## The slope of a moving level-set function

**Student:** The deposition rate is defined on the copper surface. Why should it matter how I continue it into the rest of the grid?

**Lecturer:** Because the continuation controls the slope of the level-set function. Take $\phi<0$ in the metal and $\phi>0$ in the electrolyte, and write $g=|\nabla\phi|$ and $\mathbf n=\nabla\phi/g$. With $F>0$ for deposition,

$$\phi_t+Fg=0 .$$

Assume that $\phi$ is twice and $F$ once continuously differentiable, with $g>0$. Define $D/Dt=\partial_t+F\,\mathbf n\cdot\nabla$. Then $D\phi/Dt=0$, so paths with velocity $F\mathbf n$ ride on the level sets. Take the gradient of the equation and use $\nabla g=(\mathbf n\cdot\nabla)\nabla\phi$ to get $D(g\mathbf n)/Dt=-g\nabla F$. Since $\mathbf n$ is a unit vector, the normal and tangential parts are

$$\frac{D\ln g}{Dt}=-\mathbf n\cdot\nabla F,\qquad \frac{D\mathbf n}{Dt}=-\left[\nabla F-\mathbf n\,(\mathbf n\cdot\nabla F)\right].\tag{1}$$

If $\nabla F\cdot\nabla\phi=0$, a path that starts with $g=1$ keeps $g=1$ as long as it stays in the smooth region. With $g=1$ throughout a band around the surface, no route changes $\phi$ by more than its length, and the route along $\mathbf n$ attains that bound. So $\phi$ remains the signed distance there.

**Student:** But the accelerator coverage can vary along the surface, and then $\nabla F$ does not vanish.

**Lecturer:** A tangential gradient enters the second equation of (1): it turns the normal and leaves $g$ unchanged. Give each point the speed of its nearest surface point, where that point is unique. This speed is constant along normals, so it meets the condition. Call it the normal extension.

## Dimensionless groups

**Student:** Then give me a superfilling problem in which I can measure what it buys.

**Lecturer:** Take a model copper via, a long cylindrical cavity whose radius $R(t)$ shrinks from $R_0$. Assume a uniform fractional accelerator coverage $\theta$, initially $\theta_0$, and a growth speed $v=v_0(1+b\theta)$ with $b>0$. Assume also that the accelerator stays on the wall, with no supply or loss, so that $\theta R=\theta_0R_0$. We follow the model up to saturation, $\theta=1$.

The computation adds a grid spacing $h$ and a band of half-width $w$ around the wall. The six parameters $R_0,v_0,b,\theta_0,w,h$ involve two dimensions, length and time, and leave four groups:

$$A=b\theta_0,\qquad \theta_0,\qquad w/R_0,\qquad h/R_0 .$$

With $\rho=R/R_0$ and $\tau=v_0t/R_0$, the wall obeys $d\rho/d\tau=-(1+A/\rho)$ for $\rho\ge\theta_0$. Hence

$$\tau=\int_\rho^1\frac{s\,ds}{s+A}=1-\rho-A\ln\frac{1+A}{\rho+A}.\tag{2}$$

**Student:** So the accelerator is a small correction whenever $A\ll1$?

**Lecturer:** The condition is $A\ll\rho$, because shrinking concentrates it. Expand the integrand in $A/s$, or in $s/A$ at the other end:

$$\tau=1-\rho-A\ln\frac1\rho+O(A^2)\qquad(A\ll\rho),$$

$$\tau=\frac{1-\rho^2}{2A}-\frac{1-\rho^3}{3A^2}+O(A^{-3})\qquad(A\gg1).$$

To leading order, $R$ falls linearly in time in the first regime and $R^2$ does so in the second. The two terms of the speed are equal at $\rho=A$. For $\theta_0<A<1$ the wall passes this crossover before it saturates.

## The cost of another extension

**Student:** I already have a formula for the speed. Why not evaluate it at every radius $r$, as $F=v_0(1+AR_0/r)$?

**Lecturer:** Call that the local extension, and start both versions from $\phi=R_0-r$, so that $\mathbf n$ points toward the axis. The normal extension is $F=v(t)$ and gives $\phi=R(t)-r$, with $g=1$ for $r>0$. Yours has $\mathbf n\cdot\nabla F=v_0AR_0/r^2>0$, so (1) flattens $\phi$.

Your $F$ has no explicit time dependence, so $D\ln F/Dt=\mathbf n\cdot\nabla F$. Adding this to the first equation of (1) shows that $gF$ is constant along each path. On the wall, therefore,

$$g=\frac{\rho(1+A)}{\rho+A},\qquad 1-g=\frac{A(1-\rho)}{\rho+A}.\tag{3}$$

**Student:** Does that put my wall in the wrong place?

**Lecturer:** Not in the continuum equation: the two speeds agree at $r=R$, so both walls obey (2). What changes is the meaning of $\phi$. At a small distance $d$ from the wall, $|\phi|=gd$ to first order, so reading $\phi$ as a distance underestimates it by the factor $g$.

**Student:** Then a strong enough accelerator should flatten $\phi$ completely.

**Lecturer:** At fixed $\rho$ it does not, because the wall also arrives sooner. Expanding (3) gives

$$g=1-\frac{1-\rho}{\rho}A+O(A^2)\qquad(A\ll\rho),$$

$$g=\rho+\frac{\rho(1-\rho)}{A}+O(A^{-2})\qquad(A\gg\rho).$$

The drift $1-g$ tends to $1-\rho$ and reaches half that value at $A=\rho$, the same crossover as for the speed.

Now hold $A$ fixed. Early on, the drift is $A(1-\rho)/(1+A)$ to first order in $1-\rho$. Late, in the range $\theta_0\le\rho\ll A$, which requires $b\gg1$,

$$g=\frac{1+A}{A}\,\rho\left[1-\frac{\rho}{A}+O\!\left(\frac{\rho^2}{A^2}\right)\right].$$

Neither (3) nor its limits contain $v_0$, so plating more slowly does not reduce the drift at a given radius.

## Band and grid

**Student:** Your own solution $R-r$ has a kink on the axis. Doesn't that violate your premise?

**Lecturer:** It does once the band reaches the axis, so we need $R>w$. The level set $\phi$ has curvature $\nabla\cdot\mathbf n=-1/(R-\phi)$. At the inner edge of the band this is the wall's curvature multiplied by

$$\frac{1}{1-w/R}=1+\frac wR+O\!\left(\frac{w^2}{R^2}\right),$$

which diverges as $w\to R$. The description with a smooth band thus holds for $\rho>\max(\theta_0,w/R_0)$. Saturation comes first if $\theta_0>w/R_0$, and the kink comes first if $\theta_0<w/R_0$.

**Student:** Even before that, my finite differences won't return $g=1$.

**Lecturer:** Apply central differences on a square grid to $\phi=R-r$, at a wall point lying on the diagonal through the axis. With $\eta=h/R$, each Cartesian component has magnitude

$$\frac{\sqrt{1+\sqrt2\,\eta+\eta^2}-\sqrt{1-\sqrt2\,\eta+\eta^2}}{2\eta}.$$

Squaring and adding the two gives the discrete slope $g_h$:

$$g_h^2=\frac{1+\eta^2-\sqrt{1+\eta^4}}{\eta^2}.\tag{4}$$

For a fine grid, $g_h=1-\eta^2/4+O(\eta^4)$. Equation (4) obeys $g_h(\eta)=g_h(1/\eta)/\eta$, so for a coarse grid $g_h=1/\eta-1/(4\eta^3)+O(\eta^{-5})$. The leading terms cross at $h=R$.

Write the stencil error as $e=1-g_h$, and suppose $e<1-\rho$. By (3), the drift of the local extension exceeds it when

$$A>A_*=\frac{e\rho}{1-\rho-e}.\tag{5}$$

## Numbers for the model via

**Student:** And is that threshold ever reached?

**Lecturer:** Assume the model values $R_0=$ 50 nm, $v_0=$ 0.5 nm/s and $b=$ 50, with the four assumed coverages in the table. Choose $h=$ 1 nm and $w=$ 4 nm, and stop at $R=$ 10 nm, where $\rho=$ 0.20. All four cases are then unsaturated and have a smooth band. The normal extension keeps $g=1$, while (2) and (3) give:

| $\theta_0$ | $A$ | Time (s) | $g$, local extension |
|---|---|---|---|
| 0.0004 | 0.020 | 76.9 | 0.927 |
| 0.004 | 0.20 | 58.0 | 0.600 |
| 0.02 | 1.0 | 28.9 | 0.333 |
| 0.1 | 5.0 | 8.45 | 0.231 |

For the first row the small-$A$ expansions give 76.8 s and $g=$ 0.920. For the last row the large-$A$ expansions give 8.28 s and $g=$ 0.232. The second row sits at the crossover $A=\rho$. Since $w/R_0=$ 0.080, continued growth would bring the band to the axis first in the first three rows, and saturate the wall first in the last.

At the stopping radius $\eta=$ 0.10, and (4) gives $e=$ 0.00250. The threshold (5) is $A_*=$ 6.28 × 10⁻⁴, or $\theta_0=$ 1.26 × 10⁻⁵, and every row lies above it. In the third row the local extension loses 66.7 percent of the slope, against a stencil error of 0.250 percent for the signed distance that the normal extension preserves.

The drift $1-g$ of the local extension is plotted against $A$ at the stopping radius, $\rho=$ 0.20, with the four rows of the table marked. It grows in proportion to $A$ at first, passes the stencil error for $h=$ 1 nm at $A_*$, and bends over near $A=\rho$ toward the limit $1-\rho=$ 0.80. Even the first row lies a factor of 29 above the stencil error.

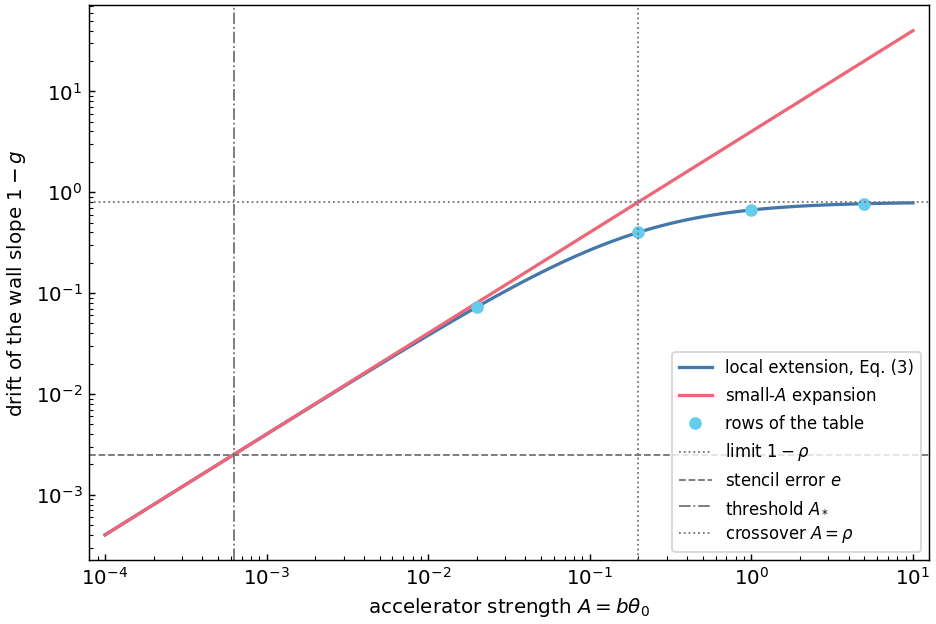

